# Mean and spread of conductance for a patchwork contact

A contact made of $M$ patches with log-normally distributed conductances has two statistical properties that a single typical patch doesn't reveal. Its mean conductance exceeds $M$ times the median patch conductance, and its conductance varies from one contact to the next. For independent patches with the same Gaussian distribution of log-conductance, both effects follow from one integral:

$$
\frac{\langle G\rangle}{M g_0}=e^{s^2/2},\qquad
\frac{\operatorname{Var}G}{\langle G\rangle^2}=\frac{e^{s^2}-1}{M}.
$$

Here $G$ is the total conductance, $g_0$ the median patch conductance and $s$ the standard deviation of the log-conductance. The derivation below starts from the electrical and statistical premises, translates $s$ into a spread of barrier heights, and ends with a model of a TiSi$_2$ contact on phosphorus-doped silicon.

## 1. Premises and conventions

**Geometry.** The interface is divided into $M$ patches of equal area $a$. The contact area is $A=Ma$.

**Common voltage.** The silicide is an equipotential, and so is the doped silicon at the inner edge of the barrier region. Every patch therefore carries the same voltage $V$. Current crosses each patch along the interface normal, without exchange between patches inside the barrier.

**Linear response.** The voltage is small enough that patch $i$ carries the current $I_i=G_iV$, with $G_i$ independent of $V$.

**Patch statistics.** The conductances are

$$
G_i=g_0e^{sZ_i},\qquad i=1,\dots,M,
$$

where each $Z_i$ is a Gaussian variable of mean 0 and variance 1. All patches share the same $g_0>0$ and $s>0$. The $Z_i$ are independent until Section 7, where that premise is relaxed.

The logarithm is natural, so $s$ is a pure number. Angle brackets denote the mean over an ensemble of contacts with the same $M$, $g_0$ and $s$. The variance is $\operatorname{Var}X=\langle X^2\rangle-\langle X\rangle^2$, and the relative variance is $\operatorname{Var}X/\langle X\rangle^2$.

The number $g_0$ is the median of the patch distribution. Because the exponential increases monotonically, $G_i<g_0$ holds exactly when $Z_i<0$, which has probability $1/2$. The **median-patch estimate** of the total conductance is accordingly

$$
G_{\rm med}=Mg_0 .
$$

It assigns the median conductance to every patch. The name refers to the median of one patch, not to the median of the total.

The patches are connected in parallel. Current conservation gives

$$
I=\sum_{i=1}^{M}I_i=V\sum_{i=1}^{M}G_i,
\qquad\text{so}\qquad
G=\sum_{i=1}^{M}G_i .
$$

This sum is the reason for averaging conductances rather than resistances.

## 2. From barrier height to log-conductance

A tunnelling model shows how a Gaussian log-conductance can arise. Let $x$ run from the interface into n-type silicon with uniform ionised donor density $N$ and permittivity $\varepsilon$. The Fermi level coincides with the conduction-band edge in the neutral silicon, and energies are measured from it. The barrier height at the interface is $\phi>0$. Image forces are left out of the model, and the depletion region $0<x<W$ contains no mobile charge.

The electron potential energy $U$ obeys Poisson's equation,

$$
\frac{d^2U}{dx^2}=\frac{q^2N}{\varepsilon},
$$

with $q$ the elementary charge. At the depletion edge, $U(W)=0$ and $U'(W)=0$. Two integrations give

$$
U(x)=\frac{q^2N}{2\varepsilon}(W-x)^2 .
$$

The condition $U(0)=\phi$ fixes the width:

$$
W^2=\frac{2\varepsilon\phi}{q^2N}.
$$

For an electron at the Fermi level with tunnelling mass $m$, the decay constant inside the barrier is

$$
\kappa(x)=\frac{\sqrt{2mU(x)}}{\hbar}
=\frac{q}{\hbar}\sqrt{\frac{mN}{\varepsilon}}\,(W-x).
$$

The Wentzel–Kramers–Brillouin (WKB) exponent is twice the integral of $\kappa$:

$$
2\int_0^W\kappa\,dx
=\frac{q}{\hbar}\sqrt{\frac{mN}{\varepsilon}}\,W^2
=\frac{2\phi}{q\hbar}\sqrt{\frac{m\varepsilon}{N}}
=\frac{\phi}{E_0},
$$

with

$$
E_0=\frac{q\hbar}{2}\sqrt{\frac{N}{m\varepsilon}} .
$$

The exponent is linear in $\phi$. One factor of $\sqrt{\phi}$ comes from the height of $\kappa$, and the other comes from the width of the barrier.

Now take the conductance of each patch as a common prefactor $G_*$ times the WKB transmission $e^{-\phi_i/E_0}$. Let $\phi_i$ be Gaussian with mean $\bar\phi$ and standard deviation $\sigma_\phi$, while $N$, $m$ and $\varepsilon$ are the same in every patch. The model applies the linear law to the whole Gaussian, including its tail at negative $\phi_i$. Then

$$
\ln G_i=\ln G_*-\frac{\phi_i}{E_0}
$$

is Gaussian, and comparison with the patch law of Section 1 yields

$$
g_0=G_*e^{-\bar\phi/E_0},\qquad s=\frac{\sigma_\phi}{E_0}.
$$

In this model the median patch is the patch with the mean barrier. The median-patch estimate is therefore what results from inserting the mean barrier height into the tunnelling formula.

Apart from the effective barrier in Section 4 and the barrier energies in Section 8, the following results use the Gaussian form of $\ln G_i$, not its tunnelling origin, and hold equally for another mechanism that produces the same form.

## 3. The one integral needed

Both the mean and the variance require averages of powers of $G_i$. For a real number $k$,

$$
\langle G_i^k\rangle
=g_0^k\int_{-\infty}^{\infty}e^{ksz}\,
\frac{e^{-z^2/2}}{\sqrt{2\pi}}\,dz .
$$

Completing the square in the exponent gives

$$
ksz-\frac{z^2}{2}
=-\frac{(z-ks)^2}{2}+\frac{k^2s^2}{2}.
$$

The last term doesn't depend on $z$ and leaves the integral as a factor. What remains is a Gaussian density of unit variance centred at $z=ks$, whose integral is 1. Hence

$$
\langle G_i^k\rangle=g_0^k e^{k^2s^2/2}.
$$

Three cases are used below:

$$
\langle G_i\rangle=g_0e^{s^2/2},\qquad
\langle G_i^2\rangle=g_0^2e^{2s^2},\qquad
\langle G_i^{-1}\rangle=g_0^{-1}e^{s^2/2}.
$$

The square also shows which patches carry the current. Weighting the distribution of $Z_i$ by conductance and dividing by the mean gives

$$
\frac{e^{sz}}{e^{s^2/2}}\frac{e^{-z^2/2}}{\sqrt{2\pi}}
=\frac{e^{-(z-s)^2/2}}{\sqrt{2\pi}} .
$$

The weighted distribution has the same width as the original one, but its centre has moved from 0 to $s$. The share of the mean conductance carried by patches above the median is the weight at $z>0$:

$$
f_+=\int_0^\infty\frac{e^{-(z-s)^2/2}}{\sqrt{2\pi}}\,dz
=\frac12\left[1+\operatorname{erf}\!\left(\frac{s}{\sqrt2}\right)\right].
$$

For $s>0$ this share is greater than one half, although half of the patches, on average, lie above the median.

## 4. Mean total conductance

The mean of a sum is the sum of the means. With $M$ identically distributed terms,

$$
\langle G\rangle=\sum_{i=1}^{M}\langle G_i\rangle
=Mg_0e^{s^2/2}.
$$

Division by $G_{\rm med}=Mg_0$ gives the first result,

$$
\frac{\langle G\rangle}{G_{\rm med}}=e^{s^2/2}.
$$

The factor contains no $M$. Adding patches doesn't remove the difference between the mean and the median-patch estimate. Independence wasn't used either, so the factor also holds for correlated patches with the same individual distribution.

The cause is the curvature of the exponential. Deviations $+z$ and $-z$ are equally likely, and their average conductance is

$$
\frac{g_0}{2}\left(e^{sz}+e^{-sz}\right)=g_0\cosh(sz)\ge g_0 .
$$

A good patch gains more conductance than the matching poor patch loses.

In the tunnelling model, the same factor can be written as a lower barrier. A uniform contact with barrier $\phi_{\rm eff}$ has the same mean conductance if

$$
e^{-\phi_{\rm eff}/E_0}=e^{-\bar\phi/E_0}e^{s^2/2}.
$$

Taking logarithms and using $s=\sigma_\phi/E_0$ gives

$$
\phi_{\rm eff}=\bar\phi-\frac{\sigma_\phi^2}{2E_0}.
$$

An average conductance therefore yields a barrier below the area-averaged barrier when it is interpreted with the uniform-contact formula.

## 5. Variance of the total conductance

The variance of one patch follows from its first two moments:

$$
\operatorname{Var}G_i
=g_0^2e^{2s^2}-g_0^2e^{s^2}
=g_0^2e^{s^2}\left(e^{s^2}-1\right).
$$

For the sum, the general expression is

$$
\operatorname{Var}G
=\sum_{i=1}^{M}\operatorname{Var}G_i
+\sum_{i\ne j}\left(\langle G_iG_j\rangle
-\langle G_i\rangle\langle G_j\rangle\right).
$$

Independence gives $\langle G_iG_j\rangle=\langle G_i\rangle\langle G_j\rangle$ for $i\ne j$, so the second sum vanishes. Thus

$$
\operatorname{Var}G
=Mg_0^2e^{s^2}\left(e^{s^2}-1\right).
$$

The squared mean is $M^2g_0^2e^{s^2}$. Dividing one by the other cancels $g_0^2e^{s^2}$ and one factor of $M$:

$$
v\equiv\frac{\operatorname{Var}G}{\langle G\rangle^2}
=\frac{e^{s^2}-1}{M}.
$$

The relative standard deviation is $\sqrt v$. At fixed patch area and fixed $s$, $M=A/a$, and therefore

$$
\sqrt v=\sqrt{\frac{a\left(e^{s^2}-1\right)}{A}}.
$$

Reducing the contact area by a factor of four doubles the relative standard deviation. The mean conductance per area, $g_0e^{s^2/2}/a$, stays the same.

The formula also gives the patch count for a target relative standard deviation $\tau$. The condition $\sqrt v\le\tau$ is equivalent to

$$
M\ge\frac{e^{s^2}-1}{\tau^2}.
$$

## 6. Consequences for extracting contact resistivity

**Shift compared with spread.** The median-patch estimate lies below the mean by the relative amount

$$
\delta=1-\frac{G_{\rm med}}{\langle G\rangle}=1-e^{-s^2/2}.
$$

Measured in standard deviations, the shift is

$$
\frac{\delta}{\sqrt v}=\sqrt{\frac{M}{M_*}},\qquad
M_*=\frac{e^{s^2}-1}{\left(1-e^{-s^2/2}\right)^2}.
$$

Below $M_*$ patches, the shift is smaller than one standard deviation of the contact-to-contact variation. Above $M_*$, it is larger.

Cantelli's inequality bounds how often a contact falls to the median-patch estimate or below it. For a variable with finite variance, the probability of lying at least $b>0$ below its mean is at most $\operatorname{Var}/(\operatorname{Var}+b^2)$. Applied to $G/\langle G\rangle$ with $b=\delta$, it gives

$$
P(G\le G_{\rm med})\le\frac{v}{v+\delta^2}
=\frac{1}{1+M/M_*}.
$$

The bound tends to zero as $M$ grows at fixed $s$. In a large contact, the median-patch estimate is thus a value that the total conductance almost surely exceeds in the limit.

**Averaging resistances.** Suppose the mean patch resistance $\langle G_i^{-1}\rangle$ is divided by $M$ to estimate the contact resistance. The result is

$$
R_{\rm av}=\frac{\langle G_i^{-1}\rangle}{M}
=\frac{e^{s^2/2}}{Mg_0}.
$$

The resistance that corresponds to the mean conductance is

$$
\frac{1}{\langle G\rangle}=\frac{e^{-s^2/2}}{Mg_0}.
$$

Their ratio is $R_{\rm av}\langle G\rangle=e^{s^2}$. Averaging patch resistances moves the estimate away from the parallel result by twice the logarithmic shift of the median-patch estimate. For patches at a common voltage, local conductances are to be averaged first and the result inverted afterwards.

## 7. What changes when patches are correlated

A process variation shared by a whole contact makes its patches correlated. Represent it by

$$
Z_i=\sqrt r\,C+\sqrt{1-r}\,Y_i,\qquad 0\le r\le1,
$$

where $C$ and all $Y_i$ are independent Gaussian variables of mean 0 and variance 1. One value of $C$ applies to all patches of a contact. Each $Z_i$ still has variance $r+(1-r)=1$, and the correlation between two different patches is $\langle Z_iZ_j\rangle=r$.

For $i\ne j$, the sum $Z_i+Z_j$ is Gaussian with variance

$$
4r+2(1-r)=2(1+r).
$$

The Gaussian integral of Section 3 then gives

$$
\langle G_iG_j\rangle=g_0^2e^{s^2(1+r)}.
$$

Subtracting $\langle G_i\rangle\langle G_j\rangle=g_0^2e^{s^2}$ leaves the covariance $g_0^2e^{s^2}(e^{rs^2}-1)$. There are $M(M-1)$ ordered pairs, so the relative variance becomes

$$
v_r=\frac{\left(e^{s^2}-1\right)+(M-1)\left(e^{rs^2}-1\right)}{M}.
$$

At $r=0$ this reduces to the result for independent patches. At $r=1$ it equals $e^{s^2}-1$, the value for a single patch. For $M\to\infty$ at fixed $r>0$, it tends to $e^{rs^2}-1$ rather than zero. Averaging over patches removes the local variation but leaves the shared one.

## 8. Numerical illustration: TiSi$_2$ on Si:P

Consider a model contact with $M=$ 16 patches and $s=$ 0.5. Each patch is a square with an assumed side of 5 nm, and the median patch has an assumed specific contact resistivity of 1 × 10⁻⁹ Ω cm². These two parameters set the conductance scale; the relative results don't depend on them.

The median patch conductance is the patch area divided by the resistivity, $g_0=$ 2.50 × 10⁻⁴ S. The results for independent patches are:

| Quantity | Formula | Value |
|---|---|---|
| Median-patch estimate | $Mg_0$ | 0.00400 S |
| Mean enhancement | $e^{s^2/2}$ | 1.133 |
| Mean conductance | $Mg_0e^{s^2/2}$ | 0.00453 S |
| Relative variance | $(e^{s^2}-1)/M$ | 0.0178 |
| Relative standard deviation | $\sqrt v$ | 0.133 |
| Standard deviation | $\sqrt v\,\langle G\rangle$ | 6.04 × 10⁻⁴ S |
| Share carried above the median | $f_+$ | 0.691 |

The median-patch estimate corresponds to 250 Ω, whereas the inverse of the mean conductance is 221 Ω. The shift between estimate and mean conductance is 0.882 standard deviations. It is smaller than the contact-to-contact spread because $M$ lies below $M_*=$ 20.6.

For a target relative standard deviation of 0.05, the contact needs at least 114 independent patches. At the same patch size, they occupy 2850 nm².

The tunnelling model translates $s$ into a barrier spread. It uses the static dielectric constant of silicon, 11.7 (compiled value, Ioffe Institute, 300 K), for the doped layer. The assumed donor density is 3 × 10²⁰ cm⁻³, the assumed tunnelling mass is 0.3 electron masses, and the assumed mean barrier is 0.5 eV. These inputs give $E_0=$ 172 meV and $\sigma_\phi=sE_0=$ 85.8 meV. The uniform barrier with the same mean conductance is $\phi_{\rm eff}=$ 0.479 eV, which is 21.5 meV below the mean barrier.

Finally, let the patches share an assumed correlation of $r=$ 0.1. The mean conductance is unchanged, while the relative standard deviation rises from 0.133 to 0.204. For this model contact, the mean enhancement follows from $s$ alone, but the spread requires $s$, the patch count and the correlation.

The relative standard deviation keeps falling with the number of patches when they are independent, but levels off towards 0.159 when they are correlated. The two curves show $\sqrt v$ and $\sqrt{v_r}$ against $M$ at fixed $s=$ 0.5, with $r=$ 0.1 for the correlated patches.

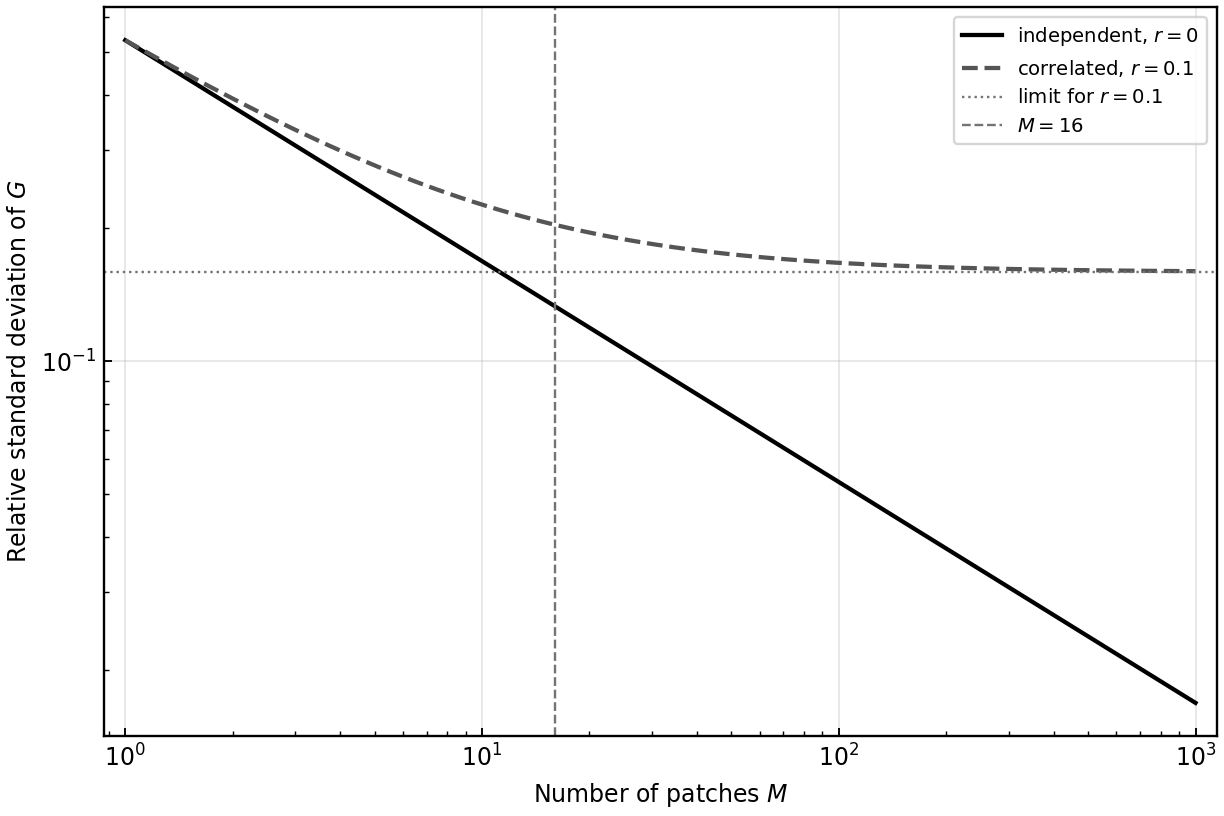

